Ion–dipole capture: the reduced variable and the variational bound

Model and result

A point charge q and a rigid molecule with point dipole D and isotropic polarizability volume α move classically with reduced mass μ. In SI units their interaction at distance r is

V(r, θ) = −A/r⁴ − B cos θ/r², with A = q²α/(8πε₀) and B = |q|D/(4πε₀). (1)

Here θ is the angle between the dipole and the line of centres, counted from the most attractive orientation. The gas is dilute, and translation and rotation are thermal at one temperature T. A collision is a capture if it reaches r = 0. Write β = 1/(k_BT) and v̄ = (8/(πβμ))^(1/2) for the mean relative speed. Brackets ⟨ ⟩ denote the isotropic average, in which cos θ is uniform between −1 and 1.

The Langevin rate coefficient and the reduced dipole are

k_L = 2^(3/2) π(A/μ)^(1/2), x = (B/2)(β/A)^(1/2) = D/(8πε₀αk_BT)^(1/2). (2)

In Gaussian units x = D/(2αk_BT)^(1/2).

For x > 0 and any moments of inertia, the capture rate coefficient obeys k ≤ k_var, where

k_var/k_L = (2x/√π) exp(y²/(4x²)) (sinh y)/y² (3)

and y is the positive root of

y coth y + y²/(2x²) = 2. (4)

The ratio k_var/k_L thus depends on x alone. A dipole locked at θ = 0 gives

k_lock/k_L = 1 + 2x/√π. (5)

As x → ∞, equation (4) becomes tanh y = y/2, and the ratio of k_var/k_L to the locked-dipole term 2x/√π tends to 0.905.

A wrong attempt

The following argument is wrong, and so is its answer.

Step 1. Every captured pair passes inward through each sphere r = R, so the equilibrium inward flux through any such sphere bounds k from above. Without interaction this flux is πR²v̄ per unit density.

Step 2. The molecule takes all orientations, so average the potential. Since ⟨cos θ⟩ = 0, the average is ⟨V⟩ = −A/R⁴, and the flux is

F_wrong(R) = πR²v̄ exp(−β⟨V⟩) = πR²v̄ exp(βA/R⁴). (6, wrong)

Step 3. Put u = (βA)^(1/2)/R². The definitions give πv̄(βA)^(1/2) = k_L/√π, so F_wrong/k_L = exp(u²)/(√π u).

Step 4. The logarithmic derivative 2u − 1/u vanishes at u² = 1/2, that is at R_wrong = (2βA)^(1/4). The minimum, claimed as an upper bound on k, is

k_wrong/k_L = (2e/π)^(1/2) = 1.315, (7, wrong)

where e is the base of natural logarithms.

The symptom

The dipole has dropped out of (7), and a solvable case breaks the claimed bound. The attempt assumes nothing about the moments of inertia, so it must hold for an infinitely heavy rotor. That rotor captures at a rate of at least k_low, where

k_low/k_L = 1/2 + x/(2√π). (8)

This lower bound exceeds the supposed upper bound (7) for x > 2(2e)^(1/2) − √π = 2.89. Moreover, as α → 0 at fixed D, k_wrong goes to zero, while k_low stays finite because the product k_L x is independent of α.

To prove (8), let the moments of inertia tend to infinity at fixed T. The dipole then keeps its direction in space during a collision. With radial momentum p and orbital angular momentum L, the energy of relative motion is

E = p²/(2μ) + g/r² − A/r⁴, with g = L²/(2μ) − B cos θ.

The angles and their momenta enter E through g alone, so g is conserved. For impact parameter b and initial value c of cos θ, it equals Eb² − Bc.

For g > 0 the radial potential has a barrier of height (g/2)²/A at r² = 2(A/g); for g ≤ 0 it has none. Capture therefore occurs for g < 2(AE)^(1/2), and the cross section is

σ = (π/E) [2(AE)^(1/2) + Bc]₊,

where [z]₊ is the larger of z and 0. With s = βE, the thermal rate at fixed c is v̄ ∫₀^∞ σ s exp(−s) ds, which gives

k(c)/k_L = (2/√π) ∫₀^∞ [√s + xc]₊ exp(−s) ds. (9)

For c ≥ 0 the right side is 1 + 2xc/√π. The initial c is uniform between −1 and 1, and negative c contributes a non-negative amount. Keeping the half 0 ≤ c ≤ 1, with weight dc/2, proves (8).

A locked dipole has the same radial problem with c = 1, which proves (5). Setting x = 0 in (9) recovers k_L as the rate for a nonpolar molecule.

The faulty line

The fault is in Step 2, equation (6). Each orientation crosses the sphere with its own Boltzmann weight, so the quantity to average is exp(−βV). With y = βB/R² = 2xu,

⟨exp(−βV)⟩ = exp(u²) · (1/2) ∫₋₁¹ exp(yc) dc = exp(u²) (sinh y)/y. (10)

The attempt replaced (sinh y)/y by exp(y⟨cos θ⟩) = 1. Since (sinh y)/y = 1 + y²/6 + … has positive terms throughout, it exceeds 1 for every y > 0: the attractive orientations gain more weight than the repulsive ones lose. Equation (6) therefore undercounts the flux at every radius, and the inequality of Step 1 does not carry over to it.

The potential that belongs in the exponent is the potential of mean force,

W(R) = −k_BT ln⟨exp(−βV)⟩ = ⟨V⟩ − k_BT ln((sinh y)/y).

The mended derivation

By Liouville's theorem and energy conservation, trajectories arriving from the thermal gas carry a phase-space density proportional to exp(−βH), where H is the total energy. Every captured trajectory crosses the sphere r = R inward at least once. Counting all inward-moving states on the sphere with this density includes every capture and adds non-negative contributions from the other crossings. The resulting flux F(R) is therefore at least k.

The rotational and tangential momenta integrate to the same factors as at infinite separation and cancel on normalization. The inward radial velocity contributes v̄/4 and the sphere its area 4πR², so

k ≤ F(R) = πR²v̄ ⟨exp(−βV)⟩.

Inserting (10) and using u = y/(2x) gives

F/k_L = [exp(u²)/(√π u)] (sinh y)/y = (2x/√π) exp(y²/(4x²)) (sinh y)/y². (11)

Differentiation at fixed x yields

y d(ln F)/dy = y coth y + y²/(2x²) − 2.

The function y coth y starts from 1 at y = 0 and has the positive derivative (sinh 2y − 2y)/(2 sinh²y). The right side thus rises steadily from −1 to infinity and has one zero, which is the minimum of F. This proves (3) and (4). The best sphere has the radius R_var = (βB/y)^(1/2).

As x → ∞, the root tends to the solution of tanh y = y/2, which is y = 1.915. The exponential in (3) tends to 1 and (sinh y)/y² to 0.905. The bound then has the asymptotic form k_var/k_L ∼ 1.02 x.

At fixed u, the factor sinh(2xu)/(2xu) in (11) equals 1 at x = 0 and increases with x. The error factor k_var/k_wrong therefore starts from 1 for a nonpolar molecule and increases with x, becoming proportional to x asymptotically.

Size of the error for a model of K⁺ + H₂O

Take a singly charged ion of mass 39 amu and a molecule of mass 18 amu at 300 K. Assume a dipole of 1.8 debye and a polarizability volume of 1.5 Å³; the results below belong to this model. Equation (2) gives k_L = 8.17 × 10⁻¹⁰ cm³/s and x = 5.11, and the root of (4) is y = 1.84.

Quantity | Ratio to k_L | Rate coefficient (cm³/s)
Wrong bound (7) | 1.32 | 1.08 × 10⁻⁹
Lower bound for the heavy rotor (8) | 1.94 | 1.59 × 10⁻⁹
Variational upper bound (3) | 5.40 | 4.41 × 10⁻⁹
Locked dipole (5) | 6.76 | 5.53 × 10⁻⁹

The wrong value is too small by a factor of 4.10, or 76 % below the mended bound, and it lies beneath the heavy-rotor lower bound. The mended bound lies above that lower bound and is 0.798 of the locked-dipole rate.

The reduced dipole x alone fixes the four ratios to k_L in the table, and the plot follows them as it varies, with the model at 300 K marked at x = 5.11. The variational bound starts from the wrong value 1.32 at x = 0 and becomes linear in x at large x. The wrong bound stays flat, so the heavy-rotor lower bound overtakes it at x = 2.89.

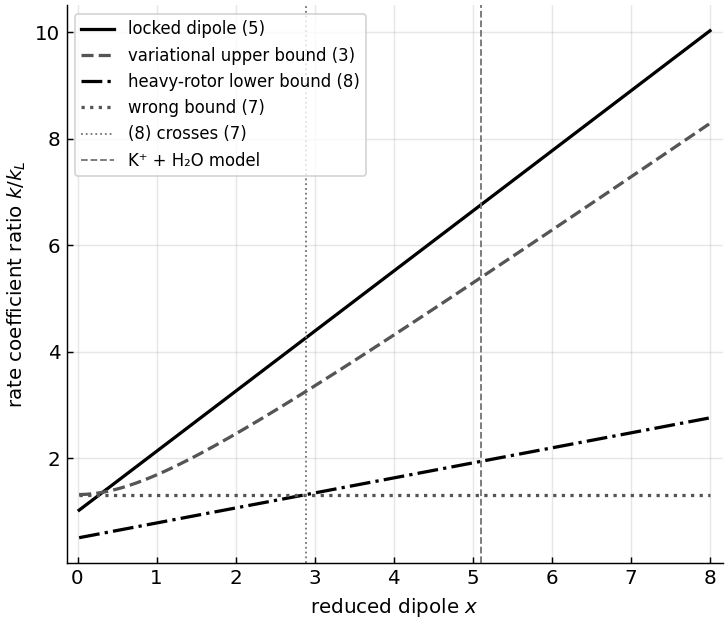

The slip also misplaces the dividing sphere, at R_wrong = 5.38 Å instead of R_var = 10.7 Å. On the wrong sphere y = √2 x = 7.22, so the omitted factor (sinh y)/y is 94.8 there.

Cooling the model to 100 K raises x to 8.84 and the error factor to 6.95. The ion mass enters through k_L alone. For Ar⁺ (40 amu) meeting the same model molecule in a process plasma, with both species at 300 K, each rate in the table is multiplied by 0.996 and the error factor remains 4.10.